# Agarwal's fluctuation-response relation: a trapped bead in shear flow

A weak force shifts the averages of a system in a steady state. Agarwal's relation expresses this shift through a correlation function of the unforced system, without assuming equilibrium. We derive the relation and then calculate its two sides separately for a bead held in a flowing liquid. At each **Predict**, write down an answer before reading on.

## 1. The general statement

Let a Markov process with state $\mathbf r$ have a probability density obeying

$$\partial_t\rho=[L_0+h(t)L_1]\,\rho .$$

The operators $L_0$ and $L_1$ act on densities, conserve probability and do not depend on time. We assume a positive, normalised steady density with $L_0\rho_s=0$, in which the system rests before $h$ is switched on. Averages in this state are written $\langle\cdots\rangle_s$. We assume that they exist and that surface terms vanish in integrations by parts.

The response function $R_B$ of an observable $B(\mathbf r)$ is defined, to first order in $h$, by

$$\langle B(t)\rangle-\langle B\rangle_s=\int_{-\infty}^{t}R_B(t-t')\,h(t')\,dt' .$$

> **Predict.** Put $\rho=\rho_s+\delta\rho$ and keep first-order terms. What acts as the source of $\delta\rho$?

The source is $hL_1\rho_s$, because $hL_1\delta\rho$ is of second order. The equation $\partial_t\delta\rho=L_0\delta\rho+hL_1\rho_s$ has the solution

$$\delta\rho(t)=\int_{-\infty}^{t}e^{L_0(t-t')}L_1\rho_s\,h(t')\,dt' .$$

Multiplying by $B$ and integrating over states gives

$$R_B(t)=\int B\,e^{L_0t}L_1\rho_s\,d\mathbf r ,\qquad t>0 .$$

Now consider a steady correlation function. We weight the initial state with $A\rho_s$, propagate it with $e^{L_0t}$, and measure $B$:

$$\langle B(t)A(0)\rangle_s=\int B\,e^{L_0t}(A\rho_s)\,d\mathbf r . \tag{1}$$

> **Predict.** Which function $A$ makes the last two integrals equal?

We need $A\rho_s=L_1\rho_s$. Since $\rho_s$ is positive, we may divide by it and obtain **Agarwal's relation**:

$$R_B(t)=\langle B(t)A(0)\rangle_s ,\qquad A=\frac{L_1\rho_s}{\rho_s},\qquad t>0 . \tag{2}$$

The function $A$ is called the variable conjugate to the perturbation. Detailed balance was not used.

## 2. A force on an overdamped coordinate

Take an overdamped particle with constant mobility $\mu$, drift velocity $\mathbf f(\mathbf r)$ and diffusion coefficient $D=\mu/\beta$, where $\beta=1/k_BT$. Then

$$L_0\rho=-\nabla\cdot(\mathbf f\rho)+D\nabla^2\rho .$$

A uniform force $h_j$ along the coordinate $x_j$ adds $\mu h_j$ to that component of the drift. Hence $L_1=-\mu\,\partial_j$, and (2) becomes

$$R_{Bj}(t)=\langle B(t)A_j(0)\rangle_s ,\qquad A_j=-\mu\,\partial_j\ln\rho_s . \tag{3}$$

To connect this with equilibrium, define the local mean velocity $\mathbf v$ as the steady probability current divided by the density:

$$\mathbf v=\mathbf f-D\nabla\ln\rho_s=\mathbf f+\mathbf A/\beta .$$

The product rule and $L_0\rho_s=0$ give

$$L_0(x_j\rho_s)=-f_j\rho_s+2D\,\partial_j\rho_s=-(v_j+A_j/\beta)\,\rho_s .$$

By (1), the time derivative of $\langle B(t)x_j(0)\rangle_s$ is the integral of $B\,e^{L_0t}L_0(x_j\rho_s)$. Therefore

$$R_{Bj}=Q_{Bj}-V_{Bj}, \tag{4}$$

$$Q_{Bj}=-\beta\frac{d}{dt}\langle B(t)x_j(0)\rangle_s ,\qquad V_{Bj}=\beta\langle B(t)v_j(0)\rangle_s .$$

In equilibrium in a potential $U$, we have $\mathbf f=-\mu\nabla U$ and $\rho_s\propto e^{-\beta U}$, so $\mathbf v=0$. What remains is $R=Q$, the equilibrium fluctuation-dissipation theorem.

> **Predict.** Can a particle confined on an infinite line, with no current at infinity, have $R\ne Q$?

It cannot. In one dimension stationarity makes the current independent of position, so it is zero everywhere and $V=0$. A trapped particle of this kind needs at least two coordinates to distinguish Agarwal's relation from the equilibrium theorem.

## 3. The model with two coordinates

A silica bead sits in the trap $U=\kappa(x^2+y^2)/2$, in a liquid that flows along $x$ with velocity $\dot\gamma y$. We model it as an overdamped point carried by the local flow, with the mobility and thermal noise it would have in the liquid at rest. Define

$$\tau=\frac1{\mu\kappa},\qquad \sigma^2=\frac{k_BT}{\kappa}=D\tau ,\qquad w=\dot\gamma\tau ,\qquad u=\frac t\tau .$$

These are the trap's relaxation time, the equilibrium variance of each coordinate, the dimensionless shear rate and the dimensionless time. With $\mathbf r=(x,y)^T$, the Langevin equation is

$$\dot{\mathbf r}=-M\mathbf r+\mu\mathbf h(t)+\sqrt{2D}\,\boldsymbol\zeta(t),\qquad M=\frac1\tau\begin{pmatrix}1&-w\\0&1\end{pmatrix}. \tag{5}$$

The noise is Gaussian, with zero mean and $\langle\zeta_i(t)\zeta_j(t')\rangle=\delta_{ij}\delta(t-t')$. In $R_{ij}$ and the other matrices below, the first index names the observed coordinate and the second the direction of the force, or the quantity taken at time zero.

## 4. First side: apply the force

> **Predict.** Does a push along $y$ move the mean of $x$? Does a push along $x$ move the mean of $y$?

Averaging (5) gives a closed equation for $\mathbf m=\langle\mathbf r\rangle$:

$$\dot{\mathbf m}=-M\mathbf m+\mu\mathbf h . \tag{6}$$

The response matrix is thus $\mu G(t)$, with $G=e^{-Mt}$. The off-diagonal part of $M$ commutes with the diagonal part and squares to zero, so its exponential series ends after the linear term:

$$R(t)=\mu G(t)=\mu e^{-u}\begin{pmatrix}1&wu\\0&1\end{pmatrix}. \tag{7}$$

A push along $y$ lifts the bead into moving liquid, which carries it along $x$. This response, $R_{xy}$, starts at zero and peaks at $t=\tau$. A push along $x$ leaves $y$ unchanged, because $x$ does not appear in the equation for $y$. Since (6) is linear, these mean displacements hold for forces of any size.

## 5. Second side: watch the fluctuations

Set $\mathbf h=0$. Equation (5) is linear, its noise is Gaussian and both eigenvalues of $M$ are positive. The steady process is therefore Gaussian with zero mean. Its covariance $C=\langle\mathbf r\mathbf r^T\rangle_s$ is stationary when $MC+CM^T=2D\,\mathbb 1$, which reads

$$C_{yy}=\sigma^2 ,\qquad 2C_{xy}=wC_{yy},\qquad C_{xx}-wC_{xy}=\sigma^2 .$$

Solving in this order gives

$$C=\sigma^2\begin{pmatrix}1+w^2/2&w/2\\w/2&1\end{pmatrix}.$$

The combination $x-wy/2$ is uncorrelated with $y$ and has variance $\sigma^2\Delta$, where $\Delta=1+w^2/4$. The density consequently factorises:

$$\rho_s=\frac1{2\pi\sigma^2\sqrt\Delta}\exp\left[-\frac{(x-wy/2)^2}{2\sigma^2\Delta}-\frac{y^2}{2\sigma^2}\right].$$

> **Predict.** Without flow, the variable conjugate to a force along $x$ is $\mu x/\sigma^2$. Is it still proportional to $x$ under shear?

It now contains $y$ as well. Differentiating $\ln\rho_s$ as (3) prescribes, we find

$$A_x=\frac{\mu}{\sigma^2\Delta}\left(x-\frac w2y\right),\qquad A_y=\frac{\mu y}{\sigma^2}-\frac w2A_x . \tag{8}$$

Next we need $K(t)=\langle\mathbf r(t)\mathbf r(0)^T\rangle_s$. For $t>0$, the position $\mathbf r(t)$ equals $G(t)\mathbf r(0)$ plus a zero-mean noise integral independent of $\mathbf r(0)$. Thus

$$K=GC=\sigma^2e^{-u}\begin{pmatrix}1+w^2(1+u)/2&w(u+1/2)\\w/2&1\end{pmatrix}. \tag{9}$$

> **Predict.** $K_{yx}$ is nonzero under shear, yet $R_{yx}=0$. How can Agarwal's relation produce this zero?

The two terms of $A_x$ cancel:

$$\langle y(t)A_x(0)\rangle_s=\frac{\mu}{\sigma^2\Delta}\left(K_{yx}-\frac w2K_{yy}\right)=0 .$$

In the $xx$ entry, the terms proportional to $u$ cancel and the rest supplies a factor $\Delta$:

$$\langle x(t)A_x(0)\rangle_s=\frac{\mu e^{-u}}{\Delta}\left[1+\frac{w^2}2(1+u)-\frac{w^2}2\left(u+\frac12\right)\right]=\mu e^{-u}.$$

The second formula in (8) then gives

$$\langle x(t)A_y(0)\rangle_s=\mu e^{-u}\left[w\left(u+\frac12\right)-\frac w2\right]=\mu wu\,e^{-u},$$

$$\langle y(t)A_y(0)\rangle_s=\mu e^{-u}.$$

All four correlations equal the entries of (7), at every shear rate and every $t>0$. In matrix form, (8) says $\mathbf A=\mu C^{-1}\mathbf r$, and the whole calculation becomes

$$\langle\mathbf r(t)\mathbf A(0)^T\rangle_s=\mu\,GC\,C^{-1}=\mu G .$$

The conjugate variable removes the steady covariance from the correlation function and leaves the propagator of the mean.

## 6. Compare with the equilibrium formula

> **Predict.** Suppose you used $Q=-\beta\,dK/dt$ as the response under shear. Could a changed temperature in the prefactor repair the result?

Differentiating (9), with $\beta\sigma^2/\tau=\mu$, gives

$$Q=\mu e^{-u}\begin{pmatrix}1+w^2u/2&w(u-1/2)\\w/2&1\end{pmatrix}. \tag{10}$$

For $w\ne0$, no common factor turns (10) into (7). The $yy$ entries require the factor to be one, while the $yx$ entries require it to be zero.

According to (4), the steady current accounts for the difference. Inserting (8) and $\mathbf f=-M\mathbf r$ into the definition of $\mathbf v$ gives

$$\beta v_x=\frac w2A_y ,\qquad \beta v_y=-\frac w2A_x .$$

This velocity is perpendicular to $\nabla\ln\rho_s$, so probability circulates along the ellipses of constant density. The correlations with $\mathbf A$ are already known, and they yield $V_{ix}=wR_{iy}/2$ and $V_{iy}=-wR_{ix}/2$:

$$V=\frac{\mu w}2e^{-u}\begin{pmatrix}wu&-1\\1&0\end{pmatrix}. \tag{11}$$

Subtracting (11) from (10) reproduces (7), as the general identity (4) demands. At $w=0$ the circulation stops and $R=Q$.

## 7. Other observables

Equation (2) makes a claim about nonlinear observables too.

> **Predict.** Does a uniform force change the shape of the bead's distribution?

It translates the distribution without deforming it. Insert $\rho_s(\mathbf r-\mathbf m(t))$ into the Fokker-Planck equation and split the drift into $-M(\mathbf r-\mathbf m)$ and $-M\mathbf m+\mu\mathbf h$. The first part balances diffusion. By (6), the second matches the time derivative.

For any polynomial $B$, expanding $\langle B(\mathbf r+\mathbf m)\rangle_s$ to first order in $\mathbf m$ therefore gives

$$R_{Bj}(t)=\mu\sum_i\langle\partial_iB\rangle_s\,G_{ij}(t).$$

On the fluctuation side, $\mathbf r(t)$ and $A_j(0)$ are jointly Gaussian with zero mean. Gaussian integration by parts gives

$$\langle B(t)A_j(0)\rangle_s=\sum_i\langle\partial_iB\rangle_s\,\langle x_i(t)A_j(0)\rangle_s .$$

The last factor is $\mu G_{ij}$, so the two sides agree for every polynomial observable. For $B=x^3$ and a force along $y$, both equal $3\mu C_{xx}wu\,e^{-u}$.

## 8. Numbers

Take a temperature of 300 K and a shear rate of 200 s⁻¹. Assume a bead radius $a$ of 500 nm, a viscosity $\eta$ of 0.001 Pa s and a trap stiffness of 10⁻⁶ N/m. For the mobility use Stokes' law, $\mu=1/(6\pi\eta a)$, for a sphere without slip in creeping flow of an unbounded Newtonian liquid. The following results belong to this model.

The mobility is 1.06 × 10⁸ m/(N s), the time $\tau$ is 9.42 ms and the length $\sigma$ is 64.4 nm. The shear parameter is $w$ = 1.885, so $\Delta$ = 1.888. The flow widens the standard deviation of $x$ from $\sigma$ to 107 nm.

> **Predict.** At $t=\tau$, equation (9) gives $K_{xx}/\sigma^2$ = 1.675 and $K_{xy}/\sigma^2$ = 1.040. Find $R_{xx}/\mu$ from these fluctuation data.

Subtract $w/2$ times the second number from the first and divide by $\Delta$. The result is 0.368, which is the value $e^{-1}$ of the direct response. The table lists all entries at $t=\tau$.

| $ij$ | $R_{ij}/\mu$, from (7) | $\langle x_i(\tau)A_j(0)\rangle_s/\mu$, from (8) and (9) | $Q_{ij}/\mu$ | $V_{ij}/\mu$ |
|---|---|---|---|---|
| $xx$ | 0.368 | 0.368 | 1.02 | 0.654 |
| $xy$ | 0.693 | 0.693 | 0.347 | −0.347 |
| $yx$ | 0 | 0 | 0.347 | 0.347 |
| $yy$ | 0.368 | 0.368 | 0.368 | 0 |

> **Predict.** A constant force of 10⁻¹⁴ N is switched on along $x$. Where does the mean position settle, and where would the equilibrium formula put it?

Integrate each response over positive times:

$$\int_0^\infty R\,dt=\frac1\kappa\begin{pmatrix}1&w\\0&1\end{pmatrix},\qquad \int_0^\infty Q\,dt=\beta C .$$

Agarwal's relation gives a shift of 10 nm along $x$ and none along $y$. This agrees with the force balance in (6): on the line $y=0$ the liquid is at rest, and the trap carries the whole force. The equilibrium formula would give the larger shift of 27.8 nm along $x$, together with 9.42 nm along $y$. The excess in each direction is the force times the time integral of $V_{ix}$, the contribution of the circulating probability current.

The response $R_{xx}/\mu$ is plotted against $t/\tau$ for $w$ = 1.885, together with $Q_{xx}/\mu$ and $V_{xx}/\mu$. The true response, which Agarwal's relation reproduces, decays as $e^{-t/\tau}$, whereas the equilibrium formula starts from the same value, first rises, and lies above it by $V_{xx}$ at every time. The areas under $R_{xx}$ and $Q_{xx}$ are in the ratio of the two shifts along $x$, 10 nm and 27.8 nm.

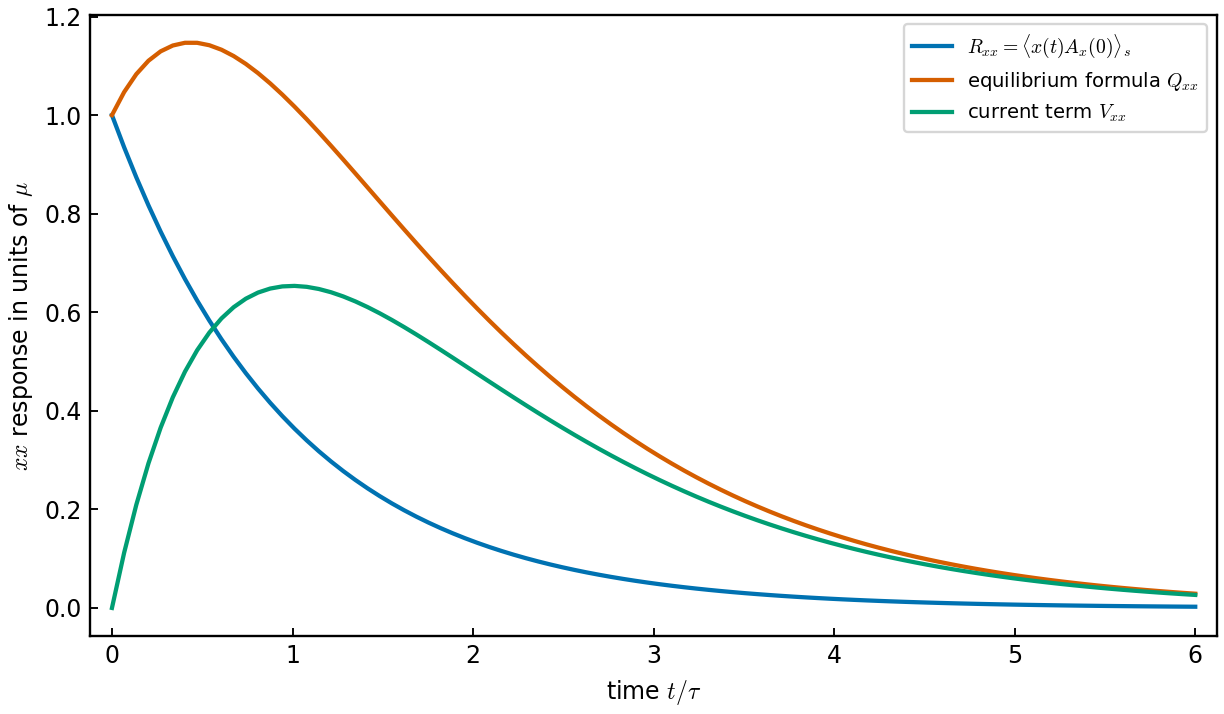

